Dear colleague,

Source-to-drain tunnelling sets a floor under the subthreshold swing of a short cryogenic transistor. For a parabolic barrier top, the floor follows from the curvature of the barrier and the effective mass, apart from the gate's body factor. Here is the derivation, followed by the numbers for your channel.

## Premises and conventions

1. Electrons of effective mass $m^*$ move coherently in one dimension over the barrier
$$V(x)=V_0-\tfrac12 m^*\omega^2x^2 ,$$
and this form is used at all energies.
2. The source is in equilibrium at temperature $T$ with Fermi level $\mu$. The drain bias is large enough that injection from the drain is dropped.
3. The gate moves $V_0$ at fixed $\omega$ and $\mu$. With $\varphi=V_0-\mu$, it acts as $d\varphi/dV_G=-q/n$, where $q>0$ is the elementary charge and $n$ is a constant body factor.
4. "Deep subthreshold" means the limit of large positive $\varphi$ at fixed $T$ and $\omega$.

The current $I$ is counted as positive, and the swing is $S=dV_G/d\log_{10}I$. I also define
$$T_0=\frac{\hbar\omega}{2\pi k}.$$

## Step 1: transmission through the parabola

Set $y=x\sqrt{m^*\omega/\hbar}$ and $\varepsilon=(E-V_0)/\hbar\omega$. The Schrödinger equation becomes
$$\psi''+(y^2+2\varepsilon)\psi=0 .$$
A solution is $\psi(y)=\int_C K\,ds$ with
$$K=s^{-1/2-i\varepsilon}\exp\!\left(\tfrac{i}{2}y^2+isy+\tfrac{i}{4}s^2\right),$$
where $C$ is the ray from $0$ to $\infty e^{i\pi/4}$. To verify this, differentiate:
$$(\partial_y^2+y^2+2\varepsilon)K=(i+2\varepsilon-2sy-s^2)K=2i\,\partial_s(sK).$$
The integral of the right side vanishes, because $sK$ goes to zero as $s^{1/2}$ at the origin and as a Gaussian at the far end of $C$.

Now take $|y|$ large. The contour can be turned back to the positive real axis, where the phase is $sy+s^2/4$. Two places can contribute at leading order.

**The endpoint $s=0$.** Here $\int_0^\infty s^{-1/2-i\varepsilon}e^{isy}ds=\Gamma(\tfrac12-i\varepsilon)(-iy)^{-1/2+i\varepsilon}$, with the principal branch. This gives a wave $e^{iy^2/2}$ on both sides, with squared amplitude
$$\frac{|\Gamma(\tfrac12-i\varepsilon)|^2}{|y|}\,e^{\pm\pi\varepsilon},$$
the upper sign for $y>0$ and the lower for $y<0$.

**The stationary point $s=-2y$.** It lies on the path for $y<0$ and is absent for $y>0$. The second derivative of the phase is $1/2$, so the contribution has squared amplitude $4\pi/(2|y|)=2\pi/|y|$. Its phase factor is $e^{iy^2/2-iy^2}=e^{-iy^2/2}$.

The flux $\mathrm{Im}(\psi^*\psi')$ identifies the waves. The local wave number of $e^{iy^2/2}$ is $y$, so this wave leaves the barrier on either side. The wave $e^{-iy^2/2}$ at $y<0$ has wave number $|y|$ and is the incident one. Using $|\Gamma(\tfrac12-i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$, the magnitudes of the fluxes are

| Wave | Flux |
|---|---|
| incident | $2\pi$ |
| transmitted | $\pi e^{\pi\varepsilon}/\cosh\pi\varepsilon$ |
| reflected | $\pi e^{-\pi\varepsilon}/\cosh\pi\varepsilon$ |

The last two add up to the first, as flux conservation requires. The transmission probability is therefore
$$D(E)=\frac{e^{\pi\varepsilon}}{2\cosh\pi\varepsilon}=\frac{1}{1+e^{-(E-V_0)/kT_0}} .$$
As a function of energy, $D$ is a Fermi step turned around, with $T_0$ in the role of temperature.

## Step 2: the current and an exchange symmetry

For $g$ degenerate channels, counting spin and valley, the Landauer formula gives $I=(gq/h)J$. With $u=E-\mu$,
$$J(\varphi;T,T_0)=\int_{-\infty}^{\infty}\frac{du}{\left(1+e^{u/kT}\right)\left(1+e^{(\varphi-u)/kT_0}\right)} .$$
The substitution $u\to\varphi-u$ exchanges the two factors, so
$$J(\varphi;T,T_0)=J(\varphi;T_0,T).$$
Thermal smearing and tunnelling enter on an equal footing. It suffices to treat $T>T_0$ and then exchange the temperatures.

The thermionic reference replaces $D$ by a unit step at $V_0$:
$$J_{\rm th}=\int_\varphi^\infty\frac{du}{1+e^{u/kT}}=kT\ln\!\left(1+e^{-\varphi/kT}\right)\to kT\,e^{-\varphi/kT}.$$

## Step 3: above $T_0$

Let $w=u-\varphi$ and let $f$ be the source occupation. Then
$$e^{\varphi/kT}f=\frac{1}{e^{-\varphi/kT}+e^{w/kT}},$$
which rises monotonically to $e^{-w/kT}$ as $\varphi$ grows. By monotone convergence,
$$e^{\varphi/kT}J\to\int_{-\infty}^{\infty}\frac{e^{-w/kT}}{1+e^{-w/kT_0}}\,dw .$$
At large negative $w$ the integrand behaves as $e^{w(1/kT_0-1/kT)}$, so the integral converges for $T>T_0$. With $t=e^{-w/kT_0}$ and $r=T_0/T$ it becomes Euler's integral,
$$kT_0\int_0^\infty\frac{t^{r-1}}{1+t}\,dt=\frac{\pi kT_0}{\sin\pi r},\qquad 0<r<1 .$$
Dividing by the thermionic result gives
$$\boxed{\frac{I}{I_{\rm th}}\to\frac{\pi T_0/T}{\sin(\pi T_0/T)}\qquad(T>T_0)}$$
This factor does not depend on $\varphi$.

The swing needs the derivative of $J$. Since $-kT\,\partial f/\partial\varphi=f(1-f)$, the quantity $-kT\,e^{\varphi/kT}\,dJ/d\varphi$ has the integrand $e^{\varphi/kT}f(1-f)D$. It is bounded by $e^{-w/kT}D$ and tends to it, so dominated convergence gives the same limit as for $e^{\varphi/kT}J$. Hence $-d\ln J/d\varphi\to1/kT$.

## Step 4: below $T_0$, and at $T_0$

Exchanging $T$ and $T_0$ in Step 3 gives, for $0<T<T_0$,
$$J\to kT_0\,e^{-\varphi/kT_0}\,\frac{\pi T/T_0}{\sin(\pi T/T_0)},\qquad -\frac{d\ln J}{d\varphi}\to\frac{1}{kT_0}.$$
Cooling now changes the prefactor and leaves the exponential slope alone.

At $T=T_0$ the integrand equals $[f(u-\varphi)-f(u)]/(e^{\varphi/kT}-1)$, where $f(u)=1/(1+e^{u/kT})$. The bracket integrates to $\varphi$, so
$$J=\frac{\varphi}{e^{\varphi/kT}-1},\qquad -\frac{d\ln J}{d\varphi}=\frac{1}{kT\,(1-e^{-\varphi/kT})}-\frac1\varphi\to\frac{1}{kT}.$$

By premise 3, $S=(n\ln10/q)\,[-d\ln J/d\varphi]^{-1}$. All three cases combine into
$$\boxed{S\to\frac{n\ln10}{q}\,k\max(T,T_0),\qquad S_{\rm floor}=\frac{n\ln10\;\hbar\omega}{2\pi q}}$$

## Your channel: 7 nm at 77 K

I treat it as a model silicon channel with an assumed transport mass of 0.92 $m_0$. The curvature comes from an assumed drop $U$ = 0.3 eV between the barrier top and the channel ends at $x=\pm L/2$. I also assume $n$ = 1 and an operating point $\varphi$ = 0.2 eV.

Setting $\tfrac12m^*\omega^2(L/2)^2=U$ gives
$$\omega=\frac{2}{L}\sqrt{\frac{2U}{m^*}} ,$$
so $\hbar\omega$ = 63.7 meV and $T_0$ = 118 K. The operating temperature lies below $T_0$, and Step 4 applies:

| Quantity | Model value |
|---|---|
| thermionic swing, $n\ln10\,kT/q$ | 15.3 mV per decade |
| tunnelling floor, $n\ln10\,kT_0/q$ | 23.3 mV per decade |
| current relative to thermionic, $I/I_{\rm th}$ | 1.18 × 10⁵ |

The last entry uses the deep-subthreshold forms,
$$\frac{I}{I_{\rm th}}=\frac{\pi}{\sin(\pi T/T_0)}\exp\!\left(\frac{\varphi}{kT}-\frac{\varphi}{kT_0}\right).$$
Numerical integration of $J$ at this finite $\varphi$ gives a swing of 23.3 mV per decade. Energies below $V_0-U$, whose turning points would lie outside the channel, supply a fraction 2.2 × 10⁻⁵ of that integral.

Since $\omega\propto1/L$ at fixed $U$ and $m^*$, the model brings $T_0$ down to the operating temperature at a channel length $L\,T_0/T$ = 10.7 nm. For a shorter channel, cooling to 77 K leaves the deep-subthreshold swing at the tunnelling floor; for a longer one, the swing is thermal.

The plot below shows the deep-subthreshold swing $S$ against temperature for your channel length, a shorter one and a longer one, with $U$ = 0.3 eV, $m^*$ = 0.92 $m_0$ and $n$ = 1 held fixed. On cooling, each curve follows the thermionic line down to its own $T_0$ and then stays at its tunnelling floor. The shorter the channel, the higher the floor and the temperature at which it is reached.

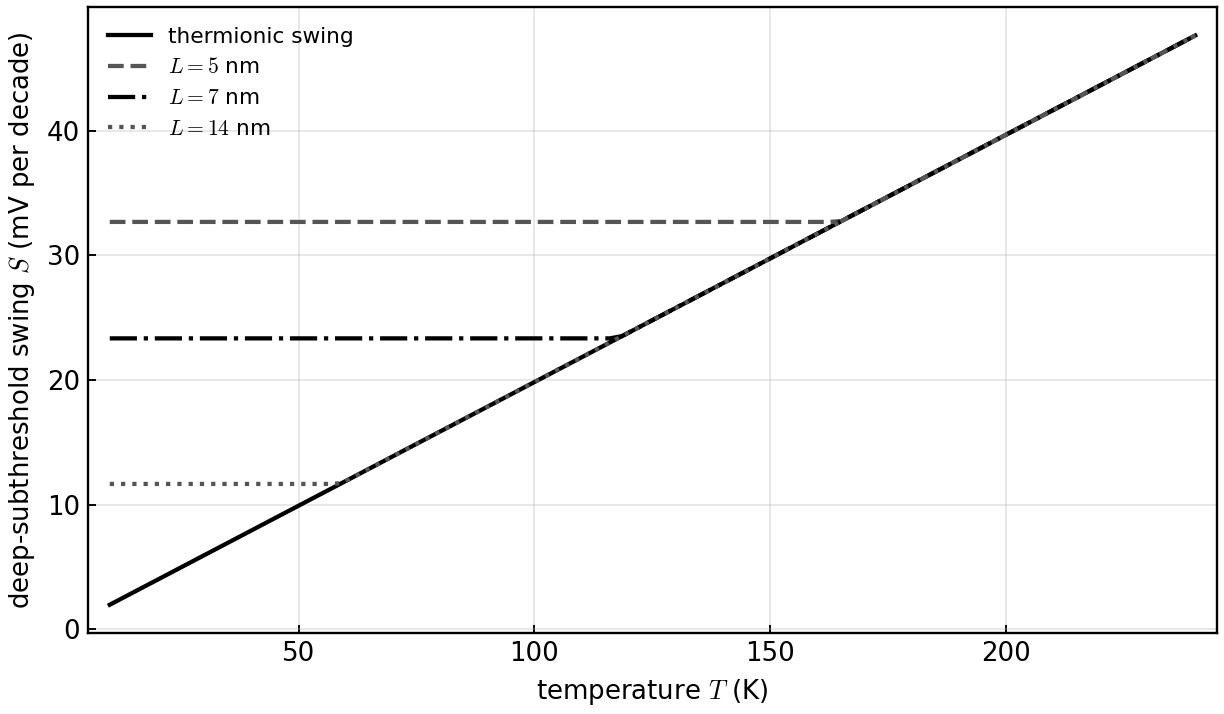

